PROBLEM

Singly charged phosphorus dimers, P₂⁺, of total kinetic energy 1 keV strike a model silicon target that contains no phosphorus at the start. The model parameters are all assumed:

host density N = 5.0 × 10²² cm⁻³
sputtering yield per ion Y₂ = 1.2 Si atoms, ejected by both fragments together
reflection coefficient R = 0.05 per P atom
mean depth of the implanted P atoms d = 2.5 nm
depth density f(x) = (4x/d²) exp(−2x/d), with x measured from the momentary surface

Y₂, R and f stay constant during the implant. Phosphorus does not diffuse, and a P atom leaves when the receding surface reaches it.

(a) Find the limit of the retained areal dose if retained phosphorus adds no volume.
(b) Find the ion fluence at which the fraction g = 0.95 of this limit is retained.
(c) Find the steady dose if each retained P atom instead occupies the volume 1/N of a Si atom.

SOLUTION, WITH NOTES IN THE MARGIN

“Y = Y₂/2”
▸ Why divide? Fluence Φ here counts P atoms, and each ion brings two. The yield must use the same count: Y = 1.2/2 = 0.60 Si atoms per P atom. Putting Y₂ in place of Y would halve the limit in (a). The energy divides likewise: two equal masses at one velocity carry 500 eV each, so d and R belong to that energy.

“The surface recedes by Y/N per unit fluence”
▸ Each incident P atom removes Y host atoms, which filled the volume Y/N. A fluence p (atoms per area) therefore lowers the surface by Yp/N. Units: cm⁻² / cm⁻³ = cm.

“An atom at depth x survives a further fluence Nx/Y”
▸ This is the step that brings in the mean depth. Let S(x) = ∫ₓ^∞ f(x′) dx′ be the fraction of implanted atoms that come to rest deeper than x. Of the atoms implanted a fluence p ago, the fraction S(Yp/N) is still present. Summing over all arrivals gives

Q(Φ) = (1 − R) ∫₀^Φ S(Yp/N) dp.

With u = Yp/N this becomes

Q(Φ) = (1 − R)(N/Y) ∫₀^(YΦ/N) S(u) du.

“The limit is Q∞ = N(1 − R)d/Y”
▸ Exchange the order of integration: ∫₀^∞ S(u) du = ∫₀^∞ x f(x) dx = d. The shape of f drops out and its mean remains. Since S ≥ 0, Q rises towards Q∞ and does not exceed it.
▸ The mean d is taken over implanted atoms. A mean over all incident atoms, with reflected ones entered at zero depth, would already contain the factor 1 − R.

(a) Q∞ = (5.0 × 10²² cm⁻³)(0.95)(2.5 × 10⁻⁷ cm)/0.60 = 1.98 × 10¹⁶ cm⁻².

“Retained is not delivered”
▸ For the given f, S(x) = (1 + 2x/d) exp(−2x/d). Write z = YΦ/(Nd), the receded depth in units of d. The integral then gives

Q/Q∞ = 1 − (1 + z) exp(−2z).

Setting this equal to g yields z = 2.06, a recession of 5.14 nm. The atom fluence is Φ = zNd/Y = 4.28 × 10¹⁶ cm⁻².

(b) The ion fluence is Φ/2 = 2.14 × 10¹⁶ P₂⁺ ions per cm².

▸ The beam has then delivered 2.28 P atoms for each one retained.

“Phosphorus adds no volume”
▸ Test this premise at the surface. In the steady state, the P density at depth x is C(x) = N(1 − R)S(x)/Y, because C times the recession Y/N must carry away the (1 − R)S(x) atoms supplied from below x. At x = 0, C/N = (1 − R)/Y = 1.58. The model places more P than Si atoms there, yet gives the P atoms no room.

“Let it swell”
▸ Give every atom the volume 1/N, so that Si and P together have density N. Let w(x) be the distance that material at depth x moves towards the surface per unit fluence. In the steady state, Y Si atoms and (1 − R)S P atoms pass depth x per incident P atom:

Nw = Y + (1 − R)S and Cw = (1 − R)S.

Dividing the second by the first gives

C = N(1 − R)S/[Y + (1 − R)S].

The denominator exceeds Y wherever S > 0, so swelling lowers the steady dose at fixed Y, R and f. With t = x/d and S = (1 + 2t) exp(−2t),

Qₛ = Nd ∫₀^∞ (1 − R)S/[Y + (1 − R)S] dt.

(c) Numerical integration gives Qₛ = 1.07 × 10¹⁶ cm⁻², which is 0.539 of the value in (a).

▸ Within this model, N(1 − R)d/Y is thus an upper bound on the steady dose with swelling. The two results approach each other when (1 − R)/Y tends to zero, since the added term in the denominator then vanishes relative to Y.

The steady dose with swelling stays below the no-volume limit throughout the plotted range, and the gap narrows as the sputtering yield grows. Both doses are plotted against Y₂ on logarithmic axes, with N = 5.0 × 10²² cm⁻³, R = 0.05 and d = 2.5 nm held fixed. The vertical line marks the yield used above, Y₂ = 1.2.

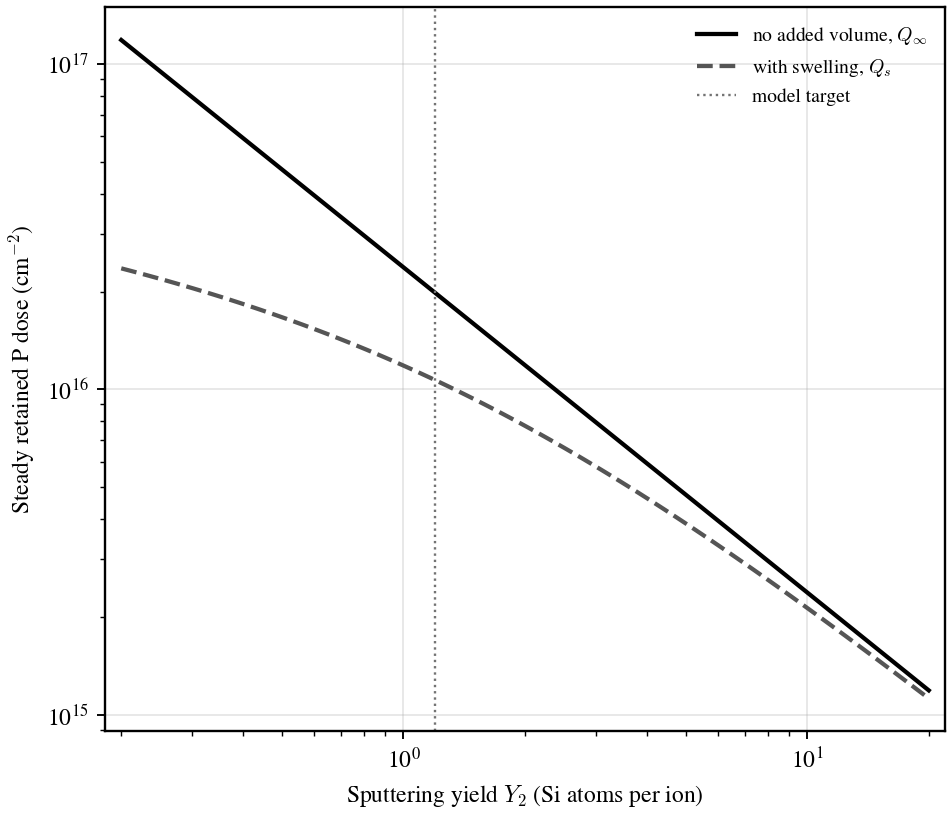

